Sigma–pi separation and the n→π* excitation of a formaldehyde model

Problem

Take formaldehyde, H₂CO, as a planar molecule with fixed nuclei and a spin-free electronic Hamiltonian H. Orbitals that are even under reflection in the molecular plane form the σ set, and odd orbitals form the π set. All spatial orbitals are real and orthonormal. The π set has two members, the 2p orbitals c on carbon and o on oxygen that stand perpendicular to the plane. The σ set consists of the in-plane oxygen lone-pair orbital n and an inner core whose orbitals are doubly occupied in every state. Four electrons are distributed over n, c and o.

The energy of the inner core, including the nuclear repulsion, is the zero of energy. The Coulomb and exchange field of the inner core is contained in the one-electron operator h. Two-electron integrals are written

(pq|rs) = ∫∫ φ_p(1) φ_q(1) [e²/(4πε₀r₁₂)] φ_r(2) φ_s(2) dτ₁ dτ₂.

The following values are assumed parameters, and every numerical result below belongs to the model that they define.

One-electron integrals:
h_n = ⟨n|h|n⟩ = −49 eV
h_c = ⟨c|h|c⟩ = −34 eV
h_o = ⟨o|h|o⟩ = −50 eV
β = ⟨c|h|o⟩ = −3 eV

Repulsion within the π set:
U_c = (cc|cc) = 11 eV
U_o = (oo|oo) = 15 eV
γ = (cc|oo) = 8 eV

Integrals that involve the lone pair:
U_n = (nn|nn) = 14 eV
G_c = (nn|cc) = 7.5 eV
G_o = (nn|oo) = 13 eV
K = (no|no) = 1 eV

Two-electron integrals over n, c and o that do not follow from these by permutation symmetry are set to zero. The elements of h between n and the π orbitals vanish by reflection symmetry.

Use the Lykos–Parr conditions in the following form.

(i) The wave function is Ψ = A[ΣΠ]. Here Σ and Π are normalised antisymmetric functions of N_σ and N_π electrons, and A antisymmetrises the product and normalises it.

(ii) Σ is expanded in determinants of σ orbitals and Π in determinants of π orbitals, the two sets being disjoint and orthogonal.

(iii) Σ is the same for all the states compared.

(a) Derive the effective π Hamiltonian and show that Π obeys a variational principle of its own.

(b) With n doubly occupied, find the ground-state energy, the π populations and the π→π* triplet excitation energy.

(c) Find the lowest triplet and singlet n→π* excitation energies.

(d) Estimate the n→π* triplet energy with the π Hamiltonian of the ground state held fixed, and account for the difference from (c).

(e) Find the error that the separated form causes in these excitation energies within the model.

Solution

(a) The effective π Hamiltonian

Let a†_p and a_p create and annihilate an electron in spin orbital p, and let integrals over spin orbitals include the spin sums. Then

H = ∑_pq h_pq a†_p a_q + ½ ∑_pqrs (pq|rs) a†_p a†_r a_s a_q.  (1)

By (i) and (ii), Ψ is obtained from the vacuum by a polynomial in π creation operators followed by a polynomial in σ creation operators. It has a definite N_π, so the terms of (1) that change N_π have zero expectation value. The remaining terms contain four σ or two σ operators, four π or two π operators, or one creator and one annihilator from each set. With μ, ν labelling σ spin orbitals and p, q labelling π spin orbitals, the mixed terms add up to

V = ∑_μν ∑_pq [(pq|μν) − (pν|μq)] a†_μ a_ν a†_p a_q.  (2)

Each of the two arrangements of indices occurs twice in (1), which cancels the factor ½. The minus sign comes from interchanging two annihilators.

The pair a†_μ a_ν commutes with every π operator, so the expectation value of each term in (2) is the product of a σ factor and a π factor. The σ factor is the density matrix ρ_μν = ⟨Σ|a†_μ a_ν|Σ⟩. Once it is inserted, V acts on Π as a one-electron operator. The pure σ terms give a number E_σ = ⟨Σ|H|Σ⟩, and therefore

E = E_σ + ⟨Π|H_π|Π⟩,
H_π = ∑_i h_core(i) + ∑_(i<j) e²/(4πε₀r_ij),  (3)

where i and j run over the π electrons and

(h_core)_pq = h_pq + ∑_μν ρ_μν [(pq|μν) − (pν|μq)].  (4)

If Σ is a closed-shell determinant, ρ is diagonal, with the value 1 for each occupied spin orbital. Both spins of a spatial orbital k contribute to the Coulomb term, and the spin that matches that of the π electron contributes to the exchange term. Hence

h_core = h + ∑_k (2Ĵ_k − K̂_k),  (5)

with ⟨p|Ĵ_k|q⟩ = (pq|kk) and ⟨p|K̂_k|q⟩ = (pk|kq). In the model the inner core's share of this sum is already in h, so the sum reduces to k = n.

Equations (3) and (4) used conditions (i) and (ii). Condition (iii) makes E_σ and H_π the same for all the states. For two functions Ψ₁ and Ψ₂ with a common Σ, the same factorisation gives

⟨Ψ₁|H|Ψ₂⟩ = E_σ⟨Π₁|Π₂⟩ + ⟨Π₁|H_π|Π₂⟩.

Making E stationary under variations of the normalised Π thus leads to H_πΠ = E_πΠ. No trial Π gives an expectation value below the lowest E_π, and E_σ plus that eigenvalue is an upper bound to the ground-state energy of H. In an excitation energy between states with a common Σ, the term E_σ cancels.

(b) States with a closed lone pair

For Σ = n²,

E_σ = 2h_n + U_n = -84.0 eV.

The diagonal elements of (5) are

α_c = h_c + 2G_c = -19.0 eV,
α_o = h_o + 2G_o − K = -25.0 eV,

and the off-diagonal element remains β.

The two π electrons have three singlet functions: c², the covalent function (a†_c↑ a†_o↓ + a†_o↑ a†_c↓)|0⟩/√2, and o². In this order H_π is tridiagonal. Both of its couplings are √2β, and its diagonal elements are

d₁ = 2α_c + U_c = -27.0 eV,
d₂ = α_c + α_o + γ = -36.0 eV,
d₃ = 2α_o + U_o = -35.0 eV.

The first and third rows of the eigenvalue problem give the coefficient ratios C₁/C₂ = −√2β/(d₁ − E_π) and C₃/C₂ = −√2β/(d₃ − E_π). The second row then becomes

E_π = d₂ − 2β²/(d₁ − E_π) − 2β²/(d₃ − E_π).  (6)

Its lowest root is E_π0 = -40.563 eV, so the separated ground state has the energy

E₀ = E_σ + E_π0 = -124.563 eV.

The normalised function Π₀ has the weights C₁² = 0.058, C₂² = 0.595 and C₃² = 0.346. Its π populations are

q_c = 2C₁² + C₂² = 0.712,  q_o = 2C₃² + C₂² = 1.288.

The π→π* triplet has one electron in each π orbital. Since (co|co) = 0, its π energy is d₂. It shares Σ with the ground state, and so

ΔE(³ππ*) = d₂ − E_π0 = 4.563 eV.

(c) States with an open lone pair

The orbital n belongs to the σ set. An n→π* excitation therefore changes Σ from n² to n¹ and raises N_π from 2 to 3, which violates (iii). Equations (3) and (4) still hold for each product function, but both E_σ and H_π have to be evaluated anew. The σ energy becomes h_n, a change of

ΔE_σ = h_n − (2h_n + U_n) = −h_n − U_n = 35.0 eV.

If the remaining n electron has spin up, (4) gives

h′_core = h + Ĵ_n − K̂_n P↑,  (7)

where P↑ projects on spin up. Call the corresponding π Hamiltonian H′_π.

Three π electrons form a filled π shell with one hole. Take as basis the functions obtained by applying a_c or a_o, of a given spin, to the filled shell. Their occupations are c¹o² and c²o¹. The element between them is −β, because a†_c a†_o a_c a_o has the value −1 in the filled shell. A normalised combination with coefficients x_c and x_o has the singly occupied orbital π* = x_c c + x_o o. Write w = x_o² for the weight of this orbital on oxygen.

Triplet. The component with M_S = 1 is a single product, with n↑ and a spin-down hole. The spin orbital o↑ is occupied in both basis functions, so the exchange term of (7) contributes −K to each. The diagonal elements of H′_π are

T_c = (h_c + G_c) + 2(h_o + G_o) + U_o + 2γ − K = -70.5 eV,
T_o = 2(h_c + G_c) + (h_o + G_o) + U_c + 2γ − K = -64.0 eV.

Singlet. Consider the product with n↑ and a spin-up hole in the same orbital π*. It has M_S = 0 and is an equal-weight superposition of the singlet and the triplet. Since H does not mix these, its energy is the mean of their energies. The occupation of o↑ is now 1 − w, so the exchange term is −K(1 − w), higher by Kw than in the triplet. For a given orbital π* the singlet therefore lies 2Kw above the triplet. Its matrix is the triplet matrix with T_o replaced by S_o = 2(h_c + G_c) + (h_o + G_o) + U_c + 2γ + K. The singlet itself is a sum of two products with opposite spins in Σ, so it departs from (i) as well as from (iii).

A matrix with diagonal elements u, v and off-diagonal element −β has the lower eigenvalue and second-component weight

λ(u, v) = (u + v)/2 − √[(v − u)²/4 + β²],
w(u, v) = ½ {1 − (v − u)/√[(v − u)² + 4β²]}.  (8)

For the two spin states this gives

λ_T = λ(T_c, T_o) = -71.673 eV,  w_T = 0.133,
λ_S = λ(T_c, S_o) = -71.452 eV,  w_S = 0.092.

The excitation energy now contains a σ term:

ΔE(nπ*) = ΔE_σ + λ − E_π0.  (9)

Numerically,

ΔE(³nπ*) = 35.000 eV + (-71.673 eV) − (-40.563 eV) = 3.890 eV,
ΔE(¹nπ*) = 35.000 eV + (-71.452 eV) − (-40.563 eV) = 4.111 eV.

Both states lie below the π→π* triplet of the model, and their splitting is λ_S − λ_T = 0.221 eV. Using the optimal orbital of each spin state as a trial orbital for the other gives the bounds

2Kw_S ≤ λ_S − λ_T ≤ 2Kw_T,

whose values are 0.183 eV and 0.265 eV. The splitting is thus set by the σ–π exchange integral and by the oxygen weight of π*.

(d) The estimate with a fixed π Hamiltonian

Treat the excitation as two independent steps, each starting from the ground state: remove an n electron with Π₀ frozen, and add a π electron under the unchanged H_π.

By (5) and (7), removing the spin-down n electron changes the π Hamiltonian by

ΔH = H′_π − H_π = ∑_i [−Ĵ_n + K̂_n P↓](i),

where P↓ projects on spin down. In the singlet Π₀ each spin carries half of each population, so

W₀ = ⟨Π₀|ΔH|Π₀⟩ = −G_c q_c − (G_o − K/2) q_o = -21.440 eV.

The first step costs I_n = ΔE_σ + W₀ = 13.560 eV.

For three π electrons the unchanged H_π has the diagonal elements

F_c = α_c + 2α_o + U_o + 2γ = -38.0 eV,
F_o = 2α_c + α_o + U_c + 2γ = -36.0 eV.

Equation (8) gives λ_F = -40.162 eV and w_F = 0.342; call this eigenfunction Π_F. The second step costs ε = λ_F − E_π0 = 0.401 eV. The estimate is

I_n + ε = 13.960 eV,

more than three times the triplet energy found in (c).

Two terms make up the difference. First, ΔH acts on three π electrons in the excited state. Its expectation value in Π_F, with the triplet spin arrangement, is

W₃ = (T_c − F_c)(1 − w_F) + (T_o − F_o) w_F = -30.962 eV.

The excess W₃ − W₀ = -9.521 eV is the attraction between the added π charge and the hole in Σ. Second, Π readjusts to the new core, which changes the energy by

R = λ_T − (λ_F + W₃) = -0.549 eV.

This term cannot be positive, since λ_F + W₃ is the expectation value of H′_π in the trial function Π_F. In the sum of the four contributions W₀, W₃ and λ_F cancel, and (9) is recovered:

I_n + ε + (W₃ − W₀) + R = ΔE_σ + λ_T − E_π0 = 3.890 eV.

The hole in Σ lowers c¹o² more than c²o¹, so the readjustment raises the oxygen π population from 2 − w_F = 1.658 to 2 − w_T = 1.867. Relative to the ground state, oxygen loses one n electron and gains 2 − w_T − q_o = 0.579 of a π electron. The net transfer to carbon in the triplet is 0.421 of an electron.

The two corrections that lead from the estimate I_n + ε to (9) are added one after the other in the plot, as functions of β with all other integrals at their assumed values. Over the whole range the attraction W₃ − W₀ removes most of the error of the fixed π Hamiltonian, and the readjustment R supplies only a small remainder. The uncorrected estimate stays far above the π→π* triplet, whereas the corrected n→π* triplet lies below it once |β| exceeds 1.9 eV.

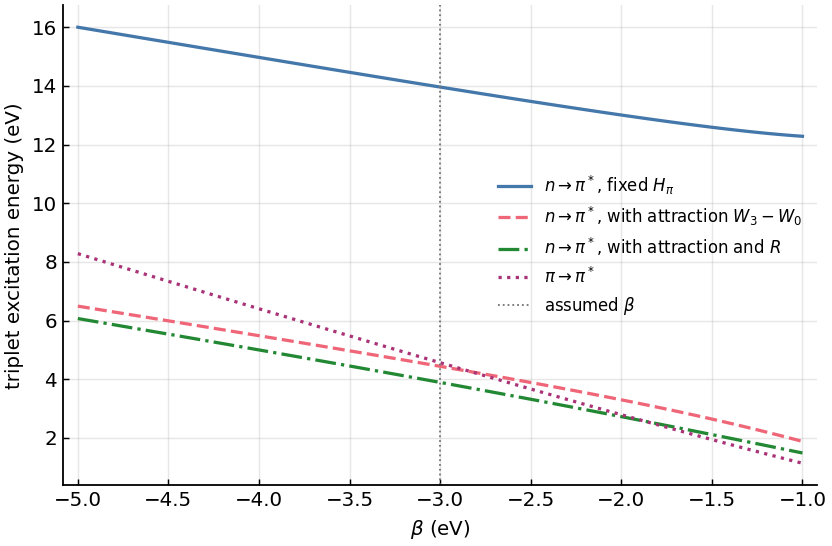

(e) The error of the separated form

Four electrons in n, c and o allow N_π = 2, 3 or 4. The Hamiltonian conserves the reflection parity, which is (−1)^N_π. The odd states all have N_π = 3, and (c) diagonalised H among them, so the n→π* states found there are eigenstates of the model. The single configuration with N_π = 4 is c²o², with n empty. It is a singlet and cannot mix with the π→π* triplet, which is therefore an eigenstate too.

The ground state does mix with this configuration, whose energy is

E₄ = 2h_c + 2h_o + U_c + U_o + 4γ = -110.0 eV.

The coupling is the term of (1) that moves an electron pair from n to o. It connects n²c² with c²o² through the matrix element (no|no) = K, and it dropped out of (3) because it changes N_π. The full even-singlet matrix is thus the 3 × 3 matrix of (b), with E_σ added to its diagonal, bordered by a fourth function of energy E₄ that couples to the first with strength K.

The lowest eigenvalue of this 4 × 4 matrix lies δ = 4.0 meV below E₀. Second-order perturbation theory gives K²C₁²/(E₄ − E₀) = 4.0 meV for the same shift. Each of the three excitation energies found in (b) and (c) is therefore larger by δ than its separated value:

³nπ*: 3.894 eV
¹nπ*: 4.115 eV
³ππ*: 4.567 eV

For the n→π* triplet of this model, conditions (i) and (ii), applied with the proper Σ for each state, cause an error of 4.0 meV. Keeping the ground-state π Hamiltonian as in (d) raises the result by 10.07 eV.